**Itzel:** These are exact results for a single half-filled Hubbard atom: one site, where a second electron costs a repulsion $U$. The label doesn't give $U$. I doubt we can recover it, because panel (a) shows a different energy scale for each temperature. The light blue curve bends strongly, the green one hardly at all.

**Tomasi:** I think all four sets carry the same scale, and that it is $U$ in disguise.

**Itzel:** Even the charge set, which bends the other way?

**Tomasi:** Even that. The amplitude $\lambda_\nu$ says how strongly a static field couples to an electron of frequency $\nu$, including the response of the other electrons. Call its high-frequency plateau $\lambda_\infty$. Panel (b) takes the departure from the plateau and divides it by $\lambda_\infty-2$. If your scale grew in proportion to $T$, and the departure fell as the square of scale over frequency, green should lie four times higher than light blue at equal $\nu$. Look between 18 and 24.

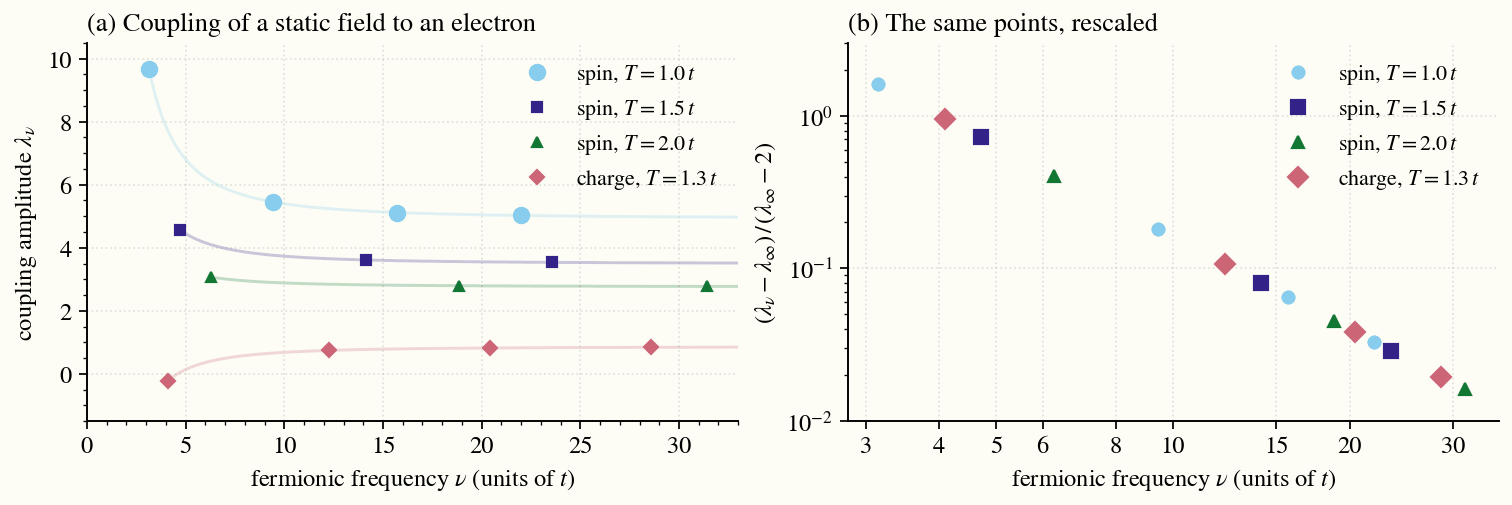

**Itzel:** The green triangle, the salmon diamond, the light blue circle and the dark blue square follow one another down a single line. No factor of four. So temperature doesn't set the scale.

**Tomasi:** It sets the size of the bend. At $T=1.0\,t$ the plateau is near 5, so the divisor is about 3. At $T=2.0\,t$ the plateau is near 2.8, and the divisor only about 0.8.

**Itzel:** And the charge plateau lies below 2, so its divisor is negative. That turns the curve over without changing its scale. Then a spin curve hot enough for its plateau to sink below 2 would bend like the charge one.

**Tomasi:** Yes, and one with its plateau exactly at 2 would be flat. Now the slope: from $\nu=3$ to 30, what happens to the height?

**Itzel:** It drops by two decades while the frequency gains one. An inverse square.

**Tomasi:** The atom gives exactly that:

$$\frac{\lambda_\nu-\lambda_\infty}{\lambda_\infty-2}=\frac{u^2}{\nu^2},\qquad u=\frac U2 .$$

At half filling, an electron's level sits at $+u$ or $-u$, depending on whether the opposite spin is present. That splitting is the only energy left once the plateau has been divided out.

**Itzel:** Then I needn't fit anything. The height is 1 where $\nu=u$, so I follow the line to $10^0$. It passes between the first light blue circle and the first dark blue square, very close to the first salmon diamond. I read the frequency there and double it.

**Tomasi:** And check it far from the crossing. The salmon diamond near $\nu=20$ has a height of about 0.04.

**Itzel:** $20\sqrt{0.04}=4$, the same frequency as at the crossing. So $U\approx 8\,t$, and a charge point has confirmed what I would have sought in the spin curves alone.